# Resolution, roughness and sensitivity

**Student:** The claim is that photon noise ties edge roughness $L$, dose $D$ and blur length $R$ together through $L^2DR^3=\text{constant}$. Then a resist with less blur prints a rougher edge at the same dose. Why should a sharper resist do worse?

**Lecturer:** Because the blur length also fixes the volume in which photons are counted, and a smaller count has a larger relative fluctuation. To find the powers and the constant we need coordinates and five premises. Light travels along $z$, the edge runs along $y$, and $x$ crosses it. The nominal edge lies at $x=0$, with the brighter side at $x>0$. We examine it in a plane $z=0$ that lies at least $R/2$ from both faces of the film.

1. **Photons.** Each has energy $\varepsilon=hc/\lambda$, where $\lambda$ is the wavelength. Their arrivals form a Poisson process, and each is absorbed independently of the others.
2. **Absorption.** The Beer–Lambert law holds with a uniform coefficient $\alpha$ that the exposure does not change. The mean energy per unit area crossing depth $z$ is $D\,i(x)\,e^{-\alpha z}$, where $i(x)$ is the dimensionless image profile.
3. **Blur.** The state of the resist at a point is set by the number $N$ of photons absorbed in a cube of side $R$ centred there, with its edges along the axes.
4. **Threshold.** The resist dissolves where $N$ exceeds a threshold $N_{\rm th}$ and remains elsewhere. This step adds no randomness, which is what "photon-limited" means here.
5. **Small displacements.** The displacement $\xi$ of the edge is calculated to first order in the fluctuation of $N$.

The roughness $L$ is one standard deviation of $\xi$ for a single edge.

**Student:** The exposure varies across the image, so "the dose" is ambiguous. Which value is $D$?

**Lecturer:** Define the blurred image as the average of the profile over the width of the cube,

$$\bar i(x)=\frac1R\int_{x-R/2}^{x+R/2} i(u)\,du, \tag{1}$$

and normalise the profile so that $\bar i(0)=1$. Then $D$ is the energy per unit area in the plane $z=0$, averaged over the cube's cross-section at the nominal edge. Call an image *balanced* if $i(x)+i(-x)=2$. For such an image $i-1$ is odd, so $\bar i(0)=1$ for every $R$, and $D$ is also the dose at the edge itself.

## The count and its variance

**Student:** A dose is an energy per area, and the cube presents an area $R^2$ to the beam. I expect $R^2$ in the count. Where does a third power come from?

**Lecturer:** From the depth over which the cube absorbs. Between $z$ and $z+dz$ the beam loses the energy $\alpha D\,i(x)e^{-\alpha z}dz$ per unit area. Dividing by the photon energy and by $dz$ gives the mean number of absorptions per unit volume,

$$n(x,z)=\frac{\alpha D}{\varepsilon}\,i(x)\,e^{-\alpha z}. \tag{2}$$

Integrate this over a cube centred at $(x,y,0)$. The integral across the edge gives $R\,\bar i(x)$, the integral along the edge gives $R$, and the depth integral is

$$\int_{-R/2}^{R/2}\alpha e^{-\alpha z}dz=2\sinh\frac{\alpha R}{2}.$$

The mean count is therefore

$$\bar N(x)=N_0\,\bar i(x),\qquad N_0=\frac{\alpha DR^3}{\varepsilon}\,A,\qquad A=\frac{\sinh(\alpha R/2)}{\alpha R/2}. \tag{3}$$

The series of the hyperbolic sine gives $A=1+(\alpha R)^2/24+\dots$, so $A\to1$ for an optically thin cube, $\alpha R\ll1$. In that limit your $DR^2/\varepsilon$ photons cross the cube, and a fraction $\alpha R$ of them is absorbed in it.

**Student:** Then there are two random steps, arrival and absorption. If you assign Poisson noise to the absorbed count, haven't you dropped one of them?

**Lecturer:** Let us include both. Suppose $j$ photons enter the film above the cube, with $j$ Poisson distributed about a mean $\mu$. Each is absorbed inside the cube with probability $q$, so for given $j$ the absorbed number $k$ is binomial. Summing over $j$,

$$P(k)=\sum_{j=k}^{\infty}\frac{e^{-\mu}\mu^j}{j!}\binom jk q^k(1-q)^{j-k}
=\frac{e^{-\mu}(q\mu)^k}{k!}\sum_{l=0}^{\infty}\frac{[(1-q)\mu]^l}{l!},$$

where $l=j-k$. The last sum is $e^{(1-q)\mu}$, which leaves

$$P(k)=\frac{e^{-q\mu}(q\mu)^k}{k!}.$$

This is again a Poisson distribution, with mean $q\mu=\bar N$. It has $\langle k(k-1)\rangle=\bar N^2$, so its variance is $\bar N^2+\bar N-\bar N^2=\bar N$. Writing $\delta N=N-\bar N$, we have at the nominal edge

$$\langle\delta N\rangle=0,\qquad\langle\delta N^2\rangle=N_0. \tag{4}$$

Both random steps are contained in (4). Moreover, by the marking theorem for Poisson processes, which applies because the photons are absorbed independently, the counts in volumes that do not overlap are independent.

## From count to edge position

**Student:** Before you convert that into a length, I object to treating $D$ as a free variable. If I expose a given resist more strongly, the edge moves to a dimmer part of the image.

**Lecturer:** It does, and keeping the mean edge at $x=0$ requires $N_{\rm th}=N_0$. By (3), this condition gives $D=\varepsilon N_{\rm th}/(\alpha R^3A)$. Thus $D$ is the dose that the resist needs at its edge, and a more sensitive resist is one with a smaller $D$. When we compare different doses or blur lengths, we compare resists whose thresholds are each set to print the edge at the same place.

Now include the fluctuation. At a given $y$ the edge lies where the actual count meets the threshold:

$$N_0\,\bar i(\xi)+\delta N(\xi,y)=N_0. \tag{5}$$

Define the image log-slope as that of the blurred image at the nominal edge,

$$g=\left.\frac{d\ln\bar i}{dx}\right|_{x=0},$$

and take it to be positive. Since $\bar i(0)=1$, we have $\bar i(\xi)=1+g\xi$ to first order. Premise 5 also lets us evaluate the fluctuation at $x=0$ instead of $x=\xi$. Equation (5) becomes $N_0g\xi+\delta N(0,y)=0$, so

$$\xi(y)=-\frac{\delta N(0,y)}{gN_0}. \tag{6}$$

A surplus of photons gives a negative $\xi$: the dissolved region advances towards the dark side. Squaring (6), averaging and using (4),

$$L^2=\frac{\langle\delta N^2\rangle}{g^2N_0^2}=\frac{1}{g^2N_0}. \tag{7}$$

Insert $N_0$ from (3) and multiply by $DR^3$. The result is $L^2DR^3=\varepsilon/(\alpha g^2A)$, and for an optically thin cube

$$\boxed{L^2\,D\,R^3=\frac{\varepsilon}{\alpha g^2}} \tag{8}$$

At fixed wavelength, absorption coefficient and log-slope, the right side is a constant. Both sides have the dimension of energy times volume. Halving $L$ at fixed $R$ takes four times the dose, and halving $R$ at fixed $L$ takes eight times the dose.

**Student:** You moved the fluctuation from $\xi$ to zero rather quickly. A displaced cube contains different photons, and the count changes in whole steps. What does premise 5 demand?

**Lecturer:** Shift the cube across the edge by a small distance $s$. It gains one slab and loses another, each of volume $R^2|s|$. The slabs do not overlap, so their variances add, and each variance equals the mean count of its slab. To first order in $|s|$,

$$\big\langle[\delta N(s,y)-\delta N(0,y)]^2\big\rangle=N_0\frac{|s|}{R}\big[i(R/2)+i(-R/2)\big].$$

For a balanced image the bracket on the right equals 2. At $|s|=L$, the variance of the term we dropped is then a fraction $2L/R$ of the variance $N_0$ that we kept. Premise 5 therefore demands $L\ll R$.

As for the whole steps, (6) shows that one photon moves the edge by $1/(gN_0)=L/\sqrt{N_0}$, so treating the count as continuous demands $N_0\gg1$. Finally, $L$ must be small compared with the distance over which the slope of $\bar i$ changes. Since $N_0\propto D$ and $L\propto D^{-1/2}$, all three conditions are approached together as the dose rises.

## Roughness along the line

**Student:** Equation (7) is the scatter at one point over many exposures. Roughness is the wandering along one line. Why are those the same quantity?

**Lecturer:** Take two cubes on the nominal edge, separated by $s$ along $y$. For $|s|<R$ they share a fraction $1-|s|/R$ of their volume. Because (2) does not depend on $y$, they share the same fraction of their mean count. Split each count into a shared part and a private part. The three parts are independent, so the covariance of the two counts is the variance of the shared part, $N_0(1-|s|/R)$. With (6) and (7),

$$\langle\xi(y)\,\xi(y+s)\rangle=L^2\left(1-\frac{|s|}{R}\right)\quad\text{for }|s|<R, \tag{9}$$

and the covariance vanishes at larger separations.

Now take a segment of length $\ell\ge R$, and let $\xi_\ell$ be the average of $\xi$ over it. The variance of $\xi_\ell$ is the double integral of (9) over the segment, divided by $\ell^2$. Pairs of points at distance $s$ enter with weight $2(\ell-s)$, so

$$\langle\xi_\ell^2\rangle=\frac{2L^2}{\ell^2}\int_0^R(\ell-s)\left(1-\frac sR\right)ds=L^2\left(\frac R\ell-\frac{R^2}{3\ell^2}\right).$$

The mean square deviation of the edge from its own average is the segment average of $\xi^2$ minus $\xi_\ell^2$. Its expectation is

$$L^2\left(1-\frac R\ell+\frac{R^2}{3\ell^2}\right),$$

which tends to $L^2$ for $\ell\gg R$. So $L$ is also the root-mean-square roughness of a long line.

## What the constant depends on

**Student:** The cube still looks contrived. Does the third power survive if the blur has soft boundaries?

**Lecturer:** Replace the count by a weighted sum, in which a photon absorbed at displacement $\mathbf r$ from the point contributes $w(\mathbf r)=R^{-3}\phi(\mathbf r/R)$. Let the shape $\phi$ be even in $x$, square-integrable and of unit integral. For a Poisson process, Campbell's theorem gives the mean of this sum as $\int wn\,d^3r$ and its variance as $\int w^2n\,d^3r$.

Take a balanced image, and ignore the faces of the film and the attenuation across the blur. Then $n=n_0\,i(x)$ with $n_0=\alpha D/\varepsilon$. At the edge the odd part of $i$ drops out of both integrals. The mean is $n_0$, and with $\boldsymbol\rho=\mathbf r/R$ the variance is

$$n_0\int w^2\,d^3r=\frac{n_0\,C}{R^3},\qquad C=\int\phi^2\,d^3\rho.$$

The relative variance is $C/(n_0R^3)$, and it takes the place of $1/N_0$ in (7). Hence $L^2DR^3=C\varepsilon/(\alpha g^2)$, where $g$ now belongs to the image averaged with $w$. The cube has $C=1$. For a Gaussian with standard deviation $R$ along each axis, each of the three integrals gives $1/(2\sqrt\pi)$, so $C=(4\pi)^{-3/2}$. The shape changes the constant, while the third power comes from averaging in three dimensions.

**Student:** My strongest objection is to $g$. You defined it on the blurred image, so it can depend on $R$. How can you hold it fixed while you change the blur?

**Lecturer:** That is a condition of the scaling law, and we can work out what it requires. If the profile is linear over the region the cube samples, $i=1+g_0x$, then (1) gives $\bar i=i$. In that case $g=g_0$ for every $R$, and fixing the image fixes the log-slope.

For a curved profile, take lines and spaces of pitch $p>R$ and modulation $0<m\le1$:

$$i(x)=1+m\sin\frac{2\pi x}{p}.$$

This image is balanced, and its log-slope at the edge before blurring is $g_0=2\pi m/p$. Equation (1) gives

$$\bar i(x)=1+\frac{mp}{2\pi R}\left[\cos\frac{2\pi(x-R/2)}{p}-\cos\frac{2\pi(x+R/2)}{p}\right].$$

Converting the difference of cosines into a product,

$$\bar i(x)=1+mS\sin\frac{2\pi x}{p},\qquad S=\frac{\sin(\pi R/p)}{\pi R/p}. \tag{10}$$

The factor $S$ falls to zero as the pitch shrinks to $R$, which is the sense in which $R$ measures resolution. The log-slope is

$$g=g_0S=\frac{2m}{R}\sin\frac{\pi R}{p}. \tag{11}$$

To hold $g$ fixed at a given pitch while changing $R$, you must adjust the modulation so that $mS$ stays the same.

**Student:** Suppose I leave the image alone instead. Less blur then gives a steeper slope. Couldn't that repay the loss of photons?

**Lecturer:** Put (11) into (8):

$$L^2D=\frac{\varepsilon}{\alpha g_0^2R^3S^2}=\frac{\varepsilon}{4\alpha m^2R\,\sin^2(\pi R/p)}. \tag{12}$$

For $R\le p/2$, both $R$ and $\sin^2(\pi R/p)$ decrease when the blur is reduced. In that range $L^2D$ rises, so the steeper slope repays part of the loss and no more. For $R\ll p$ the factor $S$ tends to 1, and $L^2DR^3$ is constant for a fixed image as well. If you instead shrink the pitch in proportion to the blur at fixed $m$, the sine stays the same and (12) makes $L^2DR$ constant. The exponent 3 thus belongs to a comparison at fixed log-slope.

## A polymer resist with its blur cut

**Student:** Then what does it cost to cut the blur of a polymer resist from 8 nm to 5 nm?

**Lecturer:** Take a model resist with an assumed absorption coefficient of 0.005 nm⁻¹, and a sinusoidal image of pitch 30 nm with an assumed modulation of 0.9. Assume that the resist with the larger blur needs an edge dose of 80 mJ/cm². The results below belong to this model.

At a wavelength of 13.5 nm the photon energy is 91.8 eV. The dose corresponds to 54.4 photons per nm² and to 0.272 absorptions per nm³. The factor $A$ exceeds 1 by 6.7 × 10⁻⁵ for the larger cube and by less for the smaller one, so we set $A=1$.

Before the cut, (3) gives $N_0$ = 139. The unblurred log-slope is 0.188 nm⁻¹, and (10) gives $S$ = 0.887, so $g$ = 0.167 nm⁻¹. By (7) the roughness is 0.507 nm, and the constant in (8) is 1.05 × 10⁴ nm⁵ mJ/cm².

After the cut, $S$ = 0.955. We can keep $g$ by lowering the modulation to 0.836, or keep the image and let $g$ rise. Each choice can be combined with a fixed roughness or a fixed dose:

| Case | $R$ (nm) | $g$ (nm⁻¹) | $D$ (mJ/cm²) | $N_0$ | $L$ (nm) | $2L/R$ |
|---|---|---|---|---|---|---|
| Before the cut | 8 | 0.167 | 80 | 139 | 0.507 | 0.127 |
| Same $g$, same $L$ | 5 | 0.167 | 328 | 139 | 0.507 | 0.203 |
| Same $g$, same $D$ | 5 | 0.167 | 80 | 34.0 | 1.03 | 0.410 |
| Same image, same $L$ | 5 | 0.180 | 283 | 120 | 0.507 | 0.203 |
| Same image, same $D$ | 5 | 0.180 | 80 | 34.0 | 0.953 | 0.381 |

**Student:** The last column is largest in the two rows where you cut the blur without raising the dose. Isn't premise 5 weakest there?

**Lecturer:** Yes. Every $L$ in the table is a first-order value, and in those two rows the dropped term is largest relative to the one we kept. At fixed $g$ and fixed dose, the first-order roughness grows by the factor $(R_1/R_2)^{3/2}$ = 2.02, where $R_1$ and $R_2$ are the blur lengths before and after the cut.

To keep the original roughness at fixed $g$, (7) requires the smaller cube to absorb as many photons as the larger one did. The dose must then rise by the ratio of their volumes, $(R_1/R_2)^3$ = 4.10, from 80 to 328 mJ/cm². If the image is kept instead, the steeper slope lowers that factor to 3.53, and the dose required is 283 mJ/cm².

The dose climbs steeply as the blur shrinks, and keeping the image ($p$ = 30 nm, $m$ = 0.9) brings it only a little below the $R^{-3}$ line for fixed $g$ = 0.167 nm⁻¹. The plot shows, on logarithmic axes, the first-order dose that holds $L$ at 0.507 nm, with every curve passing through our resist before the cut. If the pitch instead shrinks in proportion to the blur at fixed $m$, the dose rises only as $1/R$.

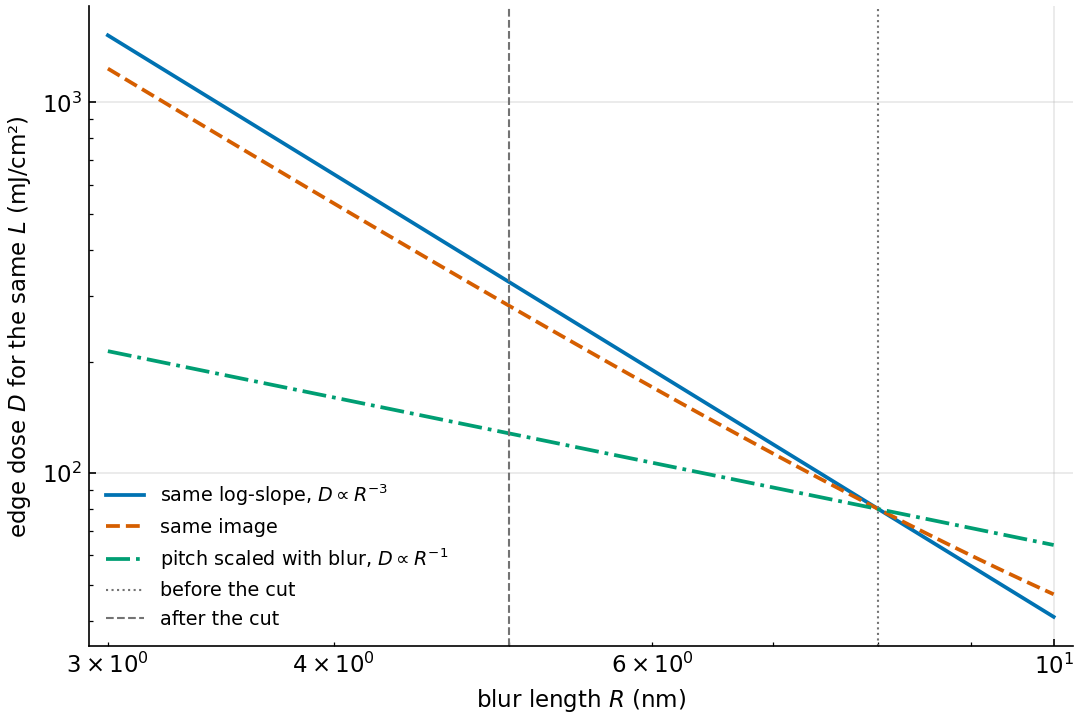

